# Entropic step repulsion and the cubic term of vicinal surface energy

A vicinal surface is cut at a small angle $\theta$ to a flat terrace plane. Its slope $p=\tan\theta$ is carried by steps of height $h$, all descending in the same direction. This tutorial derives the surface free energy of such a step array and evaluates it for a model of vicinal Ag(111).

**Conventions.** The coordinate $y$ runs along the mean step direction and $x$ across the steps, both in the terrace plane. The projected free energy $f(p)$ is the surface free energy divided by the area projected onto that plane. The terrace free energy per area is $\gamma_0$. The step density is $n=p/h$ and the mean spacing is $\ell=1/n$.

**Premises.**

- A step $x(y)$ of projected length $L$ has small inclination $x'=dx/dy$. Its configuration costs $\beta L+\tfrac{B}{2}\int_0^L x'^2\,dy$, where $B$ is the stiffness, an energy per length.
- The sum over configurations is normalised so that an isolated, unconfined step has free energy $\beta L$. Its own wandering is thereby included in $\beta$.
- Steps do not cross and have no other interaction.
- The spacing $\ell$ is large against the atomic spacing, so $x$ is treated as continuous.

## Problem 1. How far does one step wander?

Find the probability density $K(x,y)$ that an isolated step starting at $x=0$ is displaced by $x$ after a length $y$. Find the differential equation that $K$ obeys.

**Solution.** Divide the step into short segments of length $\Delta y$. A segment displaced by $\Delta x$ has inclination $\Delta x/\Delta y$ and Boltzmann weight

$$\exp\left[-\frac{B(\Delta x)^2}{2kT\,\Delta y}\right].$$

After normalisation this is a Gaussian with variance $kT\,\Delta y/B$. The segments are independent, so their variances add, and the sum of Gaussian displacements is Gaussian:

$$K(x,y)=\sqrt{\frac{B}{2\pi kT\,y}}\;\exp\left[-\frac{Bx^2}{2kT\,y}\right],\qquad \langle x^2\rangle=\frac{kT}{B}\,y .$$

Differentiation gives

$$\frac{\partial K}{\partial y}=\frac{kT}{2B}\,\frac{\partial^2K}{\partial x^2}.$$

This is a diffusion equation in which the length $y$ takes the place of time. A stiffer step wanders less.

## Problem 2. What does confinement cost?

Confine one long step to $0<x<W$ by two hard walls. Find its free energy per length.

**Solution.** Let $Q(x,y)$ be the weight of configurations that have reached $x$ at length $y$ without touching a wall. It obeys the diffusion equation of Problem 1 with $Q=0$ at both walls. The solutions that decay exponentially in $y$ are

$$\sin\frac{j\pi x}{W}\;e^{-\lambda_j y},\qquad \lambda_j=\frac{kT}{2B}\left(\frac{j\pi}{W}\right)^2,\qquad j=1,2,\dots$$

For large $L$ the slowest decay, $j=1$, dominates. The fraction $P$ of free configurations that survive therefore falls as $e^{-\lambda_1L}$, up to a prefactor independent of $L$. The free energy is $\beta L-kT\ln P$, so per length

$$\frac{F}{L}=\beta+kT\lambda_1=\beta+\frac{\pi^2(kT)^2}{2BW^2}.$$

The added term is positive because the walls remove configurations. It scales as $1/W^2$.

## Problem 3. What do $N$ non-crossing steps cost?

Place $N$ steps in the same strip, with $0<x_1<x_2<\dots<x_N<W$ at every $y$. Find the free energy per length for $L\to\infty$.

**Solution.** The joint weight $Q(x_1,\dots,x_N;y)$ obeys

$$\frac{\partial Q}{\partial y}=\frac{kT}{2B}\sum_{i=1}^N\frac{\partial^2Q}{\partial x_i^2}.$$

It vanishes at the walls and wherever two neighbouring positions coincide. Consider the determinant

$$\Phi=\det\left[\sin\frac{j\pi x_i}{W}\right]_{i,j=1}^{N}.$$

It meets all the boundary conditions: a row is zero when a step is at a wall, and two rows are equal when two steps meet. Each product in its expansion contains every index $j=1,\dots,N$ once. All products therefore decay at the same rate,

$$\lambda=\frac{\pi^2kT}{2BW^2}\sum_{j=1}^Nj^2
=\frac{\pi^2kT}{2BW^2}\,\frac{N(N+1)(2N+1)}{6}.$$

It remains to show that this is the slowest rate. Put $\theta_i=\pi x_i/W$. The ratio $\sin j\theta/\sin\theta$ is a polynomial in $\cos\theta$ of degree $j-1$ with leading coefficient $2^{j-1}$. Column operations reduce the determinant to a Vandermonde determinant:

$$\Phi=2^{N(N-1)/2}\prod_i\sin\theta_i\prod_{i<k}(\cos\theta_k-\cos\theta_i).$$

For ordered positions no factor vanishes, so $\Phi$ keeps one sign throughout the allowed region. The eigenfunction of slowest decay can also be chosen with one sign. Eigenfunctions with different rates are orthogonal, which two functions of fixed sign cannot be. Hence $\Phi$ belongs to the slowest rate.

The initial weight is non-negative, so it overlaps with $\Phi$, and this term dominates at large $L$. The result is

$$\frac{F_N}{L}=N\beta+\frac{\pi^2(kT)^2}{2BW^2}\,\frac{N(N+1)(2N+1)}{6}.$$

For $N=1$ it reduces to Problem 2. The determinant is the ground state of free fermions in a box: non-crossing acts on the steps as the exclusion principle acts on fermions in one dimension.

## Problem 4. Where does the cubic term come from?

Obtain $f(p)$ for a wide surface, and show what happens to terms quadratic in $p$.

**Solution.** The terraces together cover the projected area $WL$ and contribute $\gamma_0$ per area. Divide $F_N$ by $WL$ and insert $N=nW$:

$$f=\gamma_0+\beta n+\frac{\pi^2(kT)^2}{12B}\left(2n^3+\frac{3n^2}{W}+\frac{n}{W^2}\right).$$

The term in $n^2$ carries a factor $1/W$. It is a wall contribution and vanishes when $W\to\infty$ at fixed $n$. With $n=p/h$,

$$\boxed{f(p)=\gamma_0+\frac{\beta}{h}\,p+\frac{\pi^2(kT)^2}{6Bh^3}\,p^3}$$

The linear term counts isolated steps. The cubic term is the free energy of their mutual confinement. There is no quadratic term.

## Problem 5. What does the cubic term do to a step array?

(a) Express the interaction as a free energy $u$ per length of one step, and relate it to the wandering of Problem 1.

(b) Let half of the projected area take the slope $p+\delta$ and the other half $p-\delta$, with $0<\delta\le p$. Find the change in free energy per area for wide regions, whose borders do not contribute to the areal density.

**Solution.** (a) Divide the cubic term by the number $n$ of steps per width:

$$u=\frac{\pi^2(kT)^2}{6B\ell^2}.$$

The free energy falls as $\ell$ grows, so the interaction is a repulsion. By Problem 1, an isolated step has a root-mean-square displacement $\ell$ after the length

$$y_*=\frac{B\ell^2}{kT}.$$

The product is $u\,y_*=\pi^2kT/6$. Each length over which a free step would wander by one spacing thus costs a fixed multiple of $kT$, whatever the stiffness and spacing.

(b) The constant and linear terms have the same average before and after the change. For the cubic term,

$$\tfrac12\left[(p+\delta)^3+(p-\delta)^3\right]-p^3=3p\,\delta^2,$$

and therefore

$$\Delta f=\frac{\pi^2(kT)^2}{2Bh^3}\,p\,\delta^2>0 .$$

The uniform slope has the lower free energy. The step free energy $\beta$ drops out, because the number of steps is unchanged.

## Problem 6. Vicinal Ag(111)

Apply the result to a model of vicinal Ag(111) at 600 K, with miscut angles of 1°, 2° and 4°. The model has an assumed fcc lattice parameter $a=$ 0.4 nm, an assumed step free energy $\beta=$ 0.3 eV/nm and an assumed stiffness $B=$ 2 eV/nm at this temperature. The numbers below are results of this model, not measured properties of silver.

Find the two slope-dependent terms of $f$. For the miscut of 2°, also find the cost of a redistribution with $\delta=p/2$.

**Solution.** In an fcc crystal the cube diagonal $\sqrt3\,a$ spans three (111) layer spacings. A step one layer high has

$$h=\frac{a}{\sqrt3}=0.231\ \text{nm}.$$

The thermal energy is $kT=$ 51.7 meV. The coefficients are $\beta/h=$ 1.30 eV/nm² and $\pi^2(kT)^2/(6Bh^3)=$ 0.179 eV/nm². Multiplication by $p$ and $p^3$ gives:

| Miscut (°) | $p$ | $\ell$ (nm) | Linear term (meV/nm²) | Cubic term (meV/nm²) |
|---|---|---|---|---|
| 1 | 0.0175 | 13.2 | 22.7 | 9.49 × 10⁻⁴ |
| 2 | 0.0349 | 6.61 | 45.4 | 0.00760 |
| 4 | 0.0699 | 3.30 | 90.8 | 0.0610 |

In each row the cubic term is less than one thousandth of the linear term. The cost of creating the steps thus dominates the slope-dependent free energy of this model.

The miscut angle is varied in the figure, which shows both terms on a logarithmic scale at fixed $T=$ 600 K, $a=$ 0.4 nm, $\beta=$ 0.3 eV/nm and $B=$ 2 eV/nm. The cubic term rises more steeply, so the gap narrows with increasing angle, but it stays more than three orders of magnitude below the linear term over the whole range.

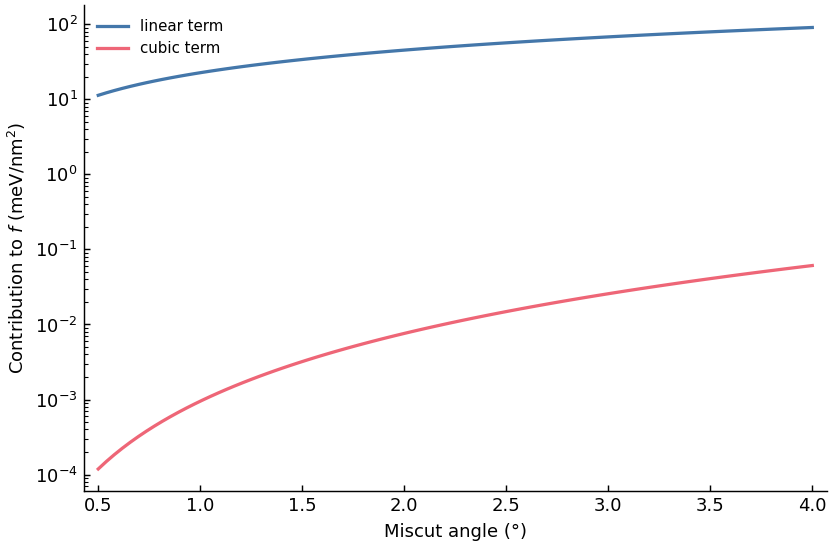

The redistribution has a different balance. With $\delta=p/2$, Problem 5 gives $\Delta f$ as three quarters of the cubic term:

$$\Delta f=0.00570\ \text{meV/nm}^2$$

at 2°. The linear term does not contribute, so the small cubic term alone sets the preference for uniform spacing.

At the same miscut the repulsion per step is $u=$ 0.0503 meV/nm, and the wandering length is $y_*=$ 1690 nm.

The premises can be checked at the steepest miscut, where the steps are closest. The spacing there exceeds five lattice parameters. The typical inclination over the wandering length is $\ell/y_*=kT/(B\ell)=$ 0.00783, which is small against 1. Both agree with the continuous description and the small inclinations used in the derivation.